# Direct measurement of the wavefunction and the Dirac–Kirkwood distribution

## Conventions and claim

**Which two bases?** Take the orbital angular momentum states $|\ell\rangle$, with $L_z|\ell\rangle=\hbar\ell|\ell\rangle$ and $|\ell|$ at most 13. They span a space of dimension $d$ = 27, and the labels $\ell$ are counted modulo $d$. Define the angle states

$$|\theta_n\rangle=\frac1{\sqrt d}\sum_\ell e^{-i\ell\theta_n}|\ell\rangle,\qquad \theta_n=\frac{2\pi n}{d},\qquad n=0,\dots,d-1 .$$

For integer $k$ the geometric sum $\sum_n e^{ik\theta_n}$ equals $d$ if $d$ divides $k$ and vanishes otherwise. The angle states therefore form an orthonormal basis, with $\langle\theta_n|\ell\rangle=e^{i\ell\theta_n}/\sqrt d$.

Write $\Pi_\ell=|\ell\rangle\langle\ell|$. For a density operator $\rho$ put $\rho_{\ell\ell'}=\langle\ell|\rho|\ell'\rangle$ and $P_n=\langle\theta_n|\rho|\theta_n\rangle$. For a pure state put $\psi_\ell=\langle\ell|\psi\rangle$ and $\phi_n=\langle\theta_n|\psi\rangle$.

**What is to be shown?** Each route defines in its own way a weak value $w(\ell,n)$ of $\Pi_\ell$, post-selected on an angle $\theta_n$ with $P_n>0$. Each arrives at three statements:

$$w(\ell,n)\,P_n=K(\ell,n)\equiv\langle\theta_n|\ell\rangle\langle\ell|\rho|\theta_n\rangle, \tag{1}$$

$$\rho_{\ell\ell'}=\sum_n e^{-i(\ell-\ell')\theta_n}K(\ell,n), \tag{2}$$

$$w(\ell,n)=\frac{e^{i\ell\theta_n}\,\psi_\ell}{\sqrt d\,\phi_n}\quad\text{for a pure state.} \tag{3}$$

The complex function $K$ is the Dirac–Kirkwood distribution. Completeness gives its marginals, $\sum_nK=\rho_{\ell\ell}$ and $\sum_\ell K=P_n$. If $P_n=0$, then $\rho^{1/2}|\theta_n\rangle=0$, so $K$ vanishes at that angle.

## First derivation: the motion of a pointer

**What is coupled to what?** Let the pointer be a two-level system, such as a polarisation, with Pauli operators $\sigma_x,\sigma_y,\sigma_z$. It starts in the state $|0\rangle$ with $\sigma_z=+1$. Fix $\ell$, abbreviate $\Pi=\Pi_\ell$, and apply

$$U=\exp(-ig\,\Pi\otimes\sigma_y),\qquad 0<g<\pi .$$

Because $\Pi^2=\Pi$, the exponential series sums to

$$U=(1-\Pi)\otimes1+\Pi\otimes(\cos g-i\sigma_y\sin g).$$

With $-i\sigma_y|0\rangle=|1\rangle$ and $\epsilon=1-\cos g$, any system vector evolves as

$$U|\psi\rangle|0\rangle=M_0|\psi\rangle|0\rangle+M_1|\psi\rangle|1\rangle,\qquad M_0=1-\epsilon\Pi,\quad M_1=\Pi\sin g .$$

**What does post-selection leave behind?** Measure the angle and keep the runs with outcome $\theta_n$. By the Born rule the unnormalised pointer state has elements $\tau_{jk}=\langle\theta_n|M_j\rho M_k^\dagger|\theta_n\rangle$. Multiplying out produces $P_n$, the term $\langle\theta_n|\Pi\rho|\theta_n\rangle=K$, its conjugate, and

$$q=\langle\theta_n|\Pi\rho\Pi|\theta_n\rangle=\rho_{\ell\ell}/d .$$

The elements are

$$\tau_{00}=P_n-2\epsilon\operatorname{Re}K+\epsilon^2q,\qquad \tau_{11}=q\sin^2g,\qquad \tau_{10}=(K-\epsilon q)\sin g. \tag{4}$$

Since $\epsilon^2+\sin^2g=2\epsilon$, a run is kept with probability

$$\operatorname{Tr}\tau=P_n-2\epsilon(\operatorname{Re}K-q).$$

**How can a reading be complex?** It combines two real averages, taken on separate sets of kept runs. From $\sigma_x+i\sigma_y=2|0\rangle\langle1|$ follows

$$S\equiv\langle\sigma_x\rangle+i\langle\sigma_y\rangle=\frac{2\tau_{10}}{\operatorname{Tr}\tau}=2\sin g\;\frac{K-\epsilon q}{P_n-2\epsilon(\operatorname{Re}K-q)}. \tag{5}$$

This route defines the weak value as the response per unit coupling, $w=\lim_{g\to0}S/(2g)$. As $g\to0$, $\epsilon\to0$ and $\sin g/g\to1$. For $P_n>0$ the limit is $K/P_n$, which is (1).

**Where does the wavefunction appear?** For $\rho=|\psi\rangle\langle\psi|$ one has $K=\langle\theta_n|\ell\rangle\psi_\ell\phi_n^*$ and $P_n=|\phi_n|^2$. Cancelling $\phi_n^*$ gives (3). At $\theta_0=0$ the phase factor is 1 and the denominator is independent of $\ell$, so

$$\psi_\ell=e^{i\arg\phi_0}\sqrt{dP_0}\;w(\ell,0).$$

A scan over $\ell$ at this one angle thus gives the state up to a global phase.

**Why is the inversion a Fourier transform?** Insert the angle basis into $\rho_{\ell\ell'}$ and divide by the overlap contained in $K$:

$$\rho_{\ell\ell'}=\sum_n\langle\ell|\rho|\theta_n\rangle\langle\theta_n|\ell'\rangle=\sum_nK(\ell,n)\,\frac{\langle\theta_n|\ell'\rangle}{\langle\theta_n|\ell\rangle}. \tag{6}$$

The ratio of overlaps is $e^{-i(\ell-\ell')\theta_n}$, which proves (2).

**Must the coupling be weak?** Suppose $\tau_{10}/\sin g$ is used in (2) in place of $K$. By (4) the difference is $-\epsilon q$, which is independent of $n$ and so contributes at $\ell'=\ell$ and nowhere else. The diagonal of $\rho$ comes out multiplied by $\cos g$, and the other elements are unchanged. A measurement of $\sigma_z$ supplies $\tau_{11}$ and removes this bias at every $g$ in the stated interval:

$$K=\frac{\tau_{10}}{\sin g}+\frac{\tau_{11}}{1+\cos g}. \tag{7}$$

## Second derivation: least squares and shift operators

**Can a weak value be defined without a pointer?** Ask which function of the angle,

$$F=\sum_nf_n|\theta_n\rangle\langle\theta_n|,\qquad f_n\in\mathbb C,$$

best imitates $\Pi_\ell$ in the state $\rho$. Introduce the positive semidefinite form $(A,B)=\operatorname{Tr}(A^\dagger B\rho)$ and the mean square error

$$D(F)=(\Pi_\ell-F,\;\Pi_\ell-F).$$

This route defines $w(\ell,n)$ as the value of $f_n$ at the minimum of $D$.

**Which variations suffice?** The unitary operator $V=\sum_ne^{i\theta_n}|\theta_n\rangle\langle\theta_n|$ shifts the angular momentum:

$$V|\ell\rangle=\frac1{\sqrt d}\sum_ne^{i(\ell+1)\theta_n}|\theta_n\rangle=|\ell+1\rangle .$$

Its $d$ eigenvalues are distinct, so the powers $V^b$, $b=0,\dots,d-1$, span the functions of the angle. Adding $zV^b$ to $F$, with complex $z$, changes $D$ by

$$-2\operatorname{Re}\left[z^*(V^b,\Pi_\ell-F)\right]+|z|^2 .$$

At a minimum the linear term must vanish for every $z$, which gives the normal equations

$$\operatorname{Tr}(V^{-b}\Pi_\ell\rho)=\operatorname{Tr}(V^{-b}F\rho).$$

They are also sufficient. When they hold, any change $\delta f_n$ raises $D$ by $\sum_nP_n|\delta f_n|^2$, so the minimiser is unique at each angle with $P_n>0$.

**What do the normal equations say?** Evaluate the left trace in the $\ell$ basis, where it is $\langle\ell|\rho V^{-b}|\ell\rangle$, and the right trace in the angle basis:

$$\rho_{\ell,\ell-b}=\sum_ne^{-ib\theta_n}f_nP_n. \tag{8}$$

The Fourier coefficients of the weak value times the probability are thus one row of the density matrix. This is known here before the weak value itself.

**Solving them.** Multiply (8) by $e^{ib\theta_m}/d$ and sum over $b$. The geometric sum selects $n=m$. Renaming $m$ as $n$ and setting $\ell'=\ell-b$ gives

$$f_nP_n=\frac1d\sum_{\ell'}e^{i(\ell-\ell')\theta_n}\rho_{\ell\ell'}=\langle\theta_n|\ell\rangle\sum_{\ell'}\rho_{\ell\ell'}\langle\ell'|\theta_n\rangle=K(\ell,n).$$

Where $P_n=0$ both sides vanish, so a solution exists. This proves (1), and substituting it into (8) proves (2).

**The pure state, directly.** For $\rho=|\psi\rangle\langle\psi|$ the error is the squared norm of $(\Pi_\ell-F)|\psi\rangle$. In the angle basis,

$$D=\sum_n\left|\frac{e^{i\ell\theta_n}\psi_\ell}{\sqrt d}-f_n\phi_n\right|^2 .$$

Each term with $\phi_n\ne0$ is brought to zero by the choice (3). If no $\phi_n$ vanishes, then $F|\psi\rangle=\Pi_\ell|\psi\rangle$: the weak values are the multipliers that reproduce the action of the projector on this state. For general $\rho$, the normal equations imply $(F,\Pi_\ell-F)=0$ and leave the error

$$D_{\min}=\rho_{\ell\ell}-\sum_nP_n|f_n|^2 .$$

## Both routes for position and momentum

**Is $|x\rangle\langle x|$ a projector?** It is a density of projectors, so both routes start from $\Pi=\int_x^{x+\Delta}|y\rangle\langle y|\,dy$, which obeys $\Pi^2=\Pi$. Take $\langle p|x\rangle=e^{-ipx/\hbar}/\sqrt{2\pi\hbar}$ and a smooth, rapidly decreasing kernel $\rho(x,x')$. Define

$$P(p)=\langle p|\rho|p\rangle,\qquad K(x,p)=\langle p|x\rangle\langle x|\rho|p\rangle,$$

and let $P(p)>0$ at the selected momentum.

In the first route, (4) holds with $|p\rangle$ in place of $|\theta_n\rangle$ and $q=\langle p|\Pi\rho\Pi|p\rangle$. The weak limit is $\int_x^{x+\Delta}K(y,p)\,dy/P(p)$.

In the second route, the translations $e^{-ia\hat p/\hbar}$ replace $V^b$, and the normal equations become

$$\int_x^{x+\Delta}\rho(y,y-a)\,dy=\int e^{ipa/\hbar}f(p)P(p)\,dp .$$

Fourier inversion in $a$ gives the same quotient for $f(p)$.

**Shrinking the interval.** Divide by $\Delta$ and let $\Delta\to0$. The weak value becomes a density $w(x,p)$ per unit length, with

$$w(x,p)P(p)=K(x,p),\qquad \rho(x,x')=\int e^{ip(x-x')/\hbar}K(x,p)\,dp .$$

For a pure state with $\phi(p)=\langle p|\psi\rangle$,

$$w(x,p)=\frac{e^{-ipx/\hbar}\,\psi(x)}{\sqrt{2\pi\hbar}\;\phi(p)},$$

which is proportional to $\psi(x)$ at $p=0$, provided $\phi(0)\ne0$. The exponents have the opposite sign to those in (2) and (3) because $\langle p|x\rangle$ and $\langle\theta_n|\ell\rangle$ carry opposite signs.

## The result in dimension 27

**A model state.** Take

$$\psi_\ell=C\exp\left(-\frac{\ell^2}{4\kappa^2}+i\chi\ell^2\right),$$

with $C>0$ fixed by normalisation and the assumed values $\kappa$ = 3 and $\chi$ = 0.05. For a mixed partner, apply the rotation $e^{-i\beta L_z/\hbar}$ with a Gaussian random angle $\beta$ of zero mean and assumed standard deviation $s$ = 0.2 rad. Averaging gives

$$\rho_{\ell\ell'}=\psi_\ell\psi_{\ell'}^*\,e^{-s^2(\ell-\ell')^2/2}.$$

The probability $P_0$ is 0.271 for the pure state and 0.234 for the mixed one. The weak values at $\theta_0=0$ are:

| $\ell$ | Re $w$, pure | Im $w$, pure | Re $w$, mixed | Im $w$, mixed |
|---|---|---|---|---|
| 0 | 0.1161 | -0.0684 | 0.1306 | -0.0558 |
| 4 | 0.0833 | 0.0229 | 0.0667 | 0.0228 |
| 8 | -0.0203 | 0.0104 | -0.0071 | 0.0050 |

The pure-state entry at $\ell=8$ has a negative real part. Hence even $\operatorname{Re}K$ is not a probability distribution for this state, although its marginals are.

As $\ell$ runs from $-13$ to 13 at the fixed angle $\theta_0=0$, the weak values follow the plotted curves, drawn for $\kappa$ = 3, $\chi$ = 0.05 and, in the mixed state, $s$ = 0.2 rad; only the integer values of $\ell$ have physical meaning. The pure-state curves are the real and imaginary parts of $\psi_\ell$ times one complex constant, and the quadratic phase turns the real part negative in both wings. The random rotation raises the central peak of $\operatorname{Re}w$ and makes these negative lobes shallower without removing them.

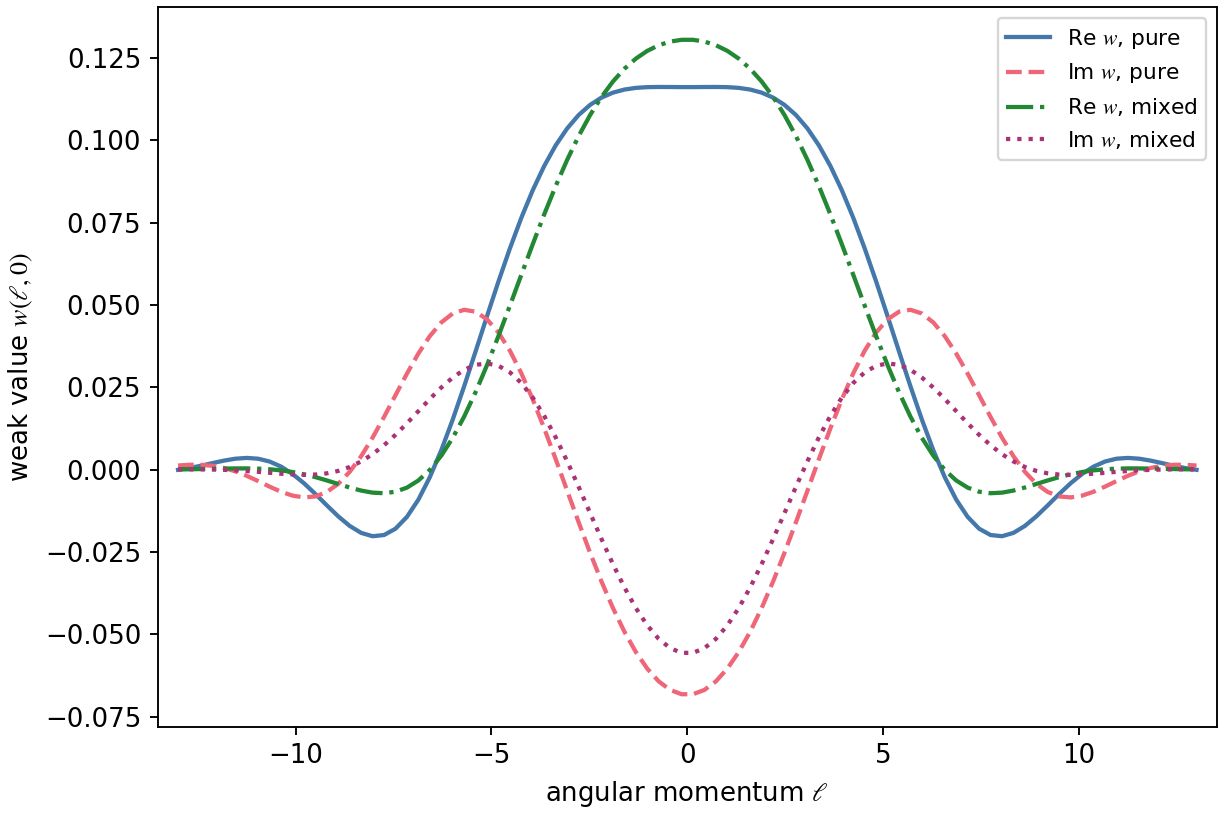

**Do the weak values at one angle reveal mixedness?** By (1), $w(\ell,0)$ is proportional to $\langle\ell|\rho|\theta_0\rangle$, and it sums to 1 over $\ell$. The pure state proportional to $\rho|\theta_0\rangle$ therefore gives the same weak values $w(\ell,0)$ as $\rho$, so these values alone cannot distinguish the two states.

In the model, the phase of $w(4,0)/w(0,0)$ is 0.800 rad for the pure state, equal to $16\chi$, and 0.733 rad for the mixed one. Using all 27 angles in (2) recovers the mixed-state element $\rho_{40}$, with modulus 0.0619 and phase 0.800 rad, again $16\chi$. The full distribution also fixes the purity. Since $|K|^2=|\langle\ell|\rho|\theta_n\rangle|^2/d$,

$$\operatorname{Tr}\rho^2=d\sum_{\ell,n}|K(\ell,n)|^2 .$$

The purity of the mixed model state is 0.640.

**What does a finite coupling read?** For the mixed state at $\ell=4$, $n=0$ and an assumed $g$ = 0.5, equation (5) gives $S/(2\sin g)$ with real part 0.0666 and imaginary part 0.0231. Applying (7) and dividing by the undisturbed $P_0$ returns the tabulated weak value.

## What each route assumes

**The pointer route** assumes identically prepared copies of $\rho$, a pointer initially uncorrelated with the system and in the state $|0\rangle$, and the coupling $U$ with known $g$. No other evolution intervenes before the angle and the pointer are measured according to the Born rule. Its definition of $w$ takes $g\to0$ at fixed $P_n>0$, whereas (7) needs no limit. The inversion (6) holds for any post-selection basis whose overlaps with the $|\ell\rangle$ are all nonzero; the conjugate basis makes it a Fourier transform.

**The least-squares route** assumes a positive $\rho$ of unit trace, a complex-valued estimate and a quadratic error. It uses the conjugacy of the bases from the start, through the cyclic shift $V$. It also fixes an operator order: the alternative error $\operatorname{Tr}[(\Pi_\ell-F)^\dagger\rho(\Pi_\ell-F)]$ equals $D(F^\dagger)$ and so yields $w^*$ and $K^*$. It contains no apparatus. That its minimiser can be read from a pointer follows from the agreement with the first route.

**Both routes** assume that the state lies in the chosen space, and both need $\phi_0\ne0$ to read $\psi_\ell$ at zero angle. The state $(|1\rangle-|{-1}\rangle)/\sqrt2$ has $\phi_n=i\sqrt{2/d}\,\sin\theta_n$ and violates this condition. The second route then leaves $f_0$ undetermined. In the first, (5) with $K=P_0=0$ gives $S=-\sin g$ for both occupied modes, so the readings are not proportional to $\psi_\ell$. Because $d$ is odd, every other angle has $\phi_n\ne0$, and (3) returns this state there once the known factor $e^{i\ell\theta_n}$ is divided out.